**Problem.** Two distinguishable atoms of reduced mass $\mu$ interact in one channel through $-C_6/r^6$, with a short-range phase independent of $l$. Find the scattering lengths $a$ at which a level lies at threshold, and the p-wave volume $V_p=-\lim_{k\to0}\tan\delta_1/k^3$. Compare with a general core.

**1. Model: two functions and one phase.** Put $\beta=(2\mu C_6/\hbar^2)^{1/4}$ and $x=\beta^2/2r^2$. The zero-energy radial equation

$$u''=\left[\frac{l(l+1)}{r^2}-\frac{\beta^4}{r^6}\right]u$$

has the independent solutions $\sqrt r\,J_{\pm\nu}(x)$, with $\nu=(2l+1)/4$. The model keeps this potential at all $r$ and imposes

$$u\propto r^{3/2}\cos(x-3\pi/8-\chi)\qquad(r\to0),$$

with the same $\chi$ for every $l$. Since $J_{\pm\nu}\simeq\sqrt{2/\pi x}\,\cos(x\mp\nu\pi/2-\pi/4)$ at large $x$, the solution is

$$u_l=\sqrt r\left[\sin\!\left(\chi+\tfrac{(l+1)\pi}{4}\right)J_\nu(x)-\sin\!\left(\chi-\tfrac{l\pi}{4}\right)J_{-\nu}(x)\right].$$

**2. Scattering length.** At large $r$, $J_{\pm\nu}\simeq(\beta/2r)^{\pm2\nu}/\Gamma(1\pm\nu)$. For $l=0,1$ this gives $u_l\propto r^{l+1}-c_l\,r^{-l}+\dots$, with

$$c_l=\left(\frac\beta2\right)^{2l+1}\frac{\Gamma(1-\nu)}{\Gamma(1+\nu)}\,\frac{\sin[\chi+(l+1)\pi/4]}{\sin(\chi-l\pi/4)}.$$

As $a=c_0$,

$$s\equiv\frac a{\bar a}=1+\cot\chi,\qquad \bar a=\frac{2\pi\beta}{\Gamma(1/4)^2}.$$

**3. Threshold levels.** A zero-energy level requires the growing term $\sqrt r\,J_{-\nu}\propto r^{l+1}$ to vanish, so $\chi=l\pi/4$ (mod $\pi$). This condition has period 4 in $l$:

$$\boxed{s=\infty,\ 2,\ 1,\ 0\quad\text{for}\quad l=0,\ 1,\ 2,\ 3\pmod 4.}$$

The remaining term behaves as $r^{-l}$. It is normalizable for $l\ge1$, and for $l=0$ it is a zero-energy resonance.

**4. p-wave volume.** The free p wave at small $kr$ is proportional to $r^2-3V_p/r$, so $V_p=c_1/3$. Using $\cos\chi/\sin(\chi-\pi/4)=-\sqrt2\,(s-1)/(s-2)$,

$$\boxed{V_p=-K\,\bar a^3\,\frac{s-1}{s-2}},\qquad K=\frac{\Gamma(1/4)^8}{144\pi^4},$$

where $K$ = 2.1286. The pole at $s=2$ is the p-wave level of part 3, and $V_p$ vanishes at $s=1$, where a d-wave level lies at threshold.

**5. Numbers.** Take masses of 40 and 87 amu, the mass numbers of $^{40}$K and $^{87}$Rb, and an assumed $C_6$ of 4000 $E_ha_0^6$ (hartree $E_h$, Bohr radius $a_0$). This model has $\beta$ = 141 $a_0$ and $\bar a$ = 67.6 $a_0$, so its p-wave level reaches threshold at $a$ = 135 $a_0$. The assumed values $s$ = 1.9 and 2.1, on either side of the pole, give $V_p$ = 5.91 × 10⁶ $a_0^3$ and −7.23 × 10⁶ $a_0^3$.

**6. Comparison with a general core.** Let a real potential equal $-C_6/r^6$ beyond a radius $r_c$. There its zero-energy solution is again $u_l$, with a phase $\chi_l$ fixed by the core. Both boxed results therefore hold for every core with $\chi_l=\chi_0$ (mod $\pi$).

A hard wall at $x_c=\beta^2/2r_c^2$ tests this premise. The condition $u(r_c)=0$ puts a level at threshold when $J_\nu(x_c)=0$, and gives

$$s_{\rm wall}=\sqrt2\,\frac{J_{-1/4}(x_c)}{J_{1/4}(x_c)}.$$

Hankel's expansion adds $(4\nu^2-1)/8x$ to the phase of $J_{\pm\nu}$. To first order in $1/x_c$, then, $\chi_l-\chi_0=l(l+1)/8x_c$, and the level appears at

$$s_{\rm shift}=1+\cot\!\left[\frac{l\pi}{4}-\frac{l(l+1)}{8x_c}\right].$$

With the wall at the $n$th positive zero of $J_\nu$, for an assumed $n$ = 40:

| $l$ | $s$, model | $x_c$ | $s_{\rm wall}$ | $s_{\rm shift}$ |
|---|---|---|---|---|
| 0 | ∞ | 125.27 | ∞ | ∞ |
| 1 | 2 | 126.06 | 2.0040 | 2.0040 |
| 2 | 1 | 126.84 | 1.0059 | 1.0059 |
| 3 | 0 | 127.62 | 0.0232 | 0.0232 |

At fixed $l$ the phase difference vanishes as $x_c\to\infty$, and the hard wall reproduces the sequence $\infty,2,1,0$.

The exact hard-wall thresholds $s_{\rm wall}$ (points, for five zeros from $n=1$ to $n$ = 40) are compared with the first-order estimate $s_{\rm shift}$ (curves), each plotted against $x_c$ after subtracting the model value $s_{\rm model}=2,1,0$ for $l=1,2,3$. The points lie close to the curves even for the lowest zeros. The departure from the model grows from $l=1$ to $l=3$ and falls as $1/x_c$ at large $x_c$.

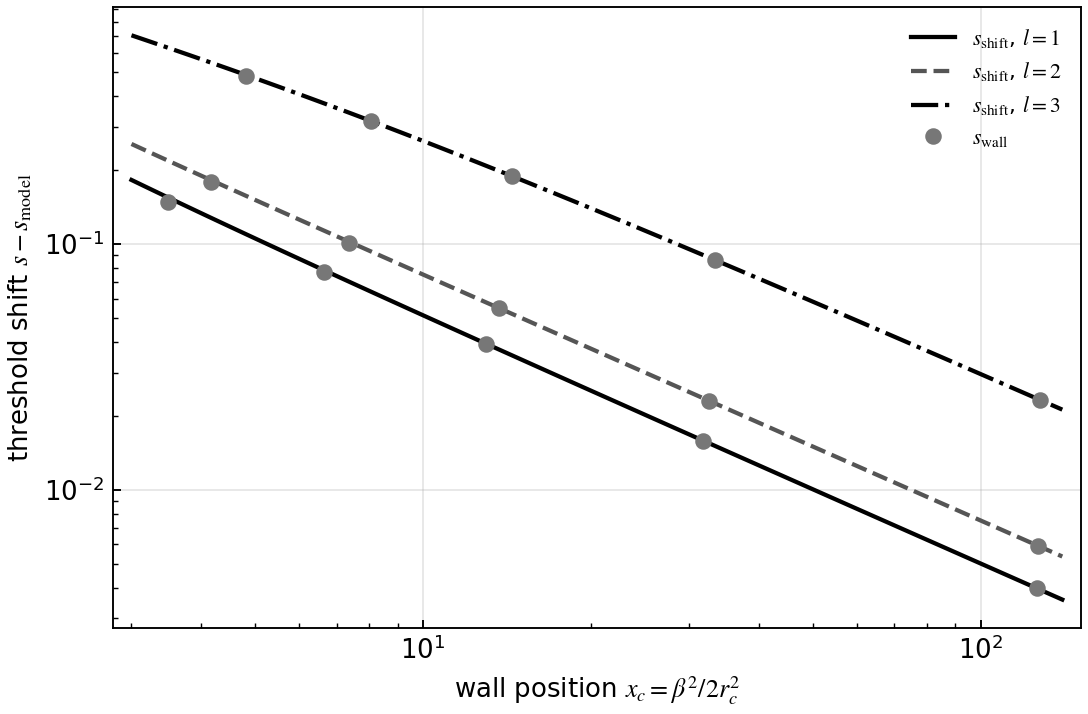

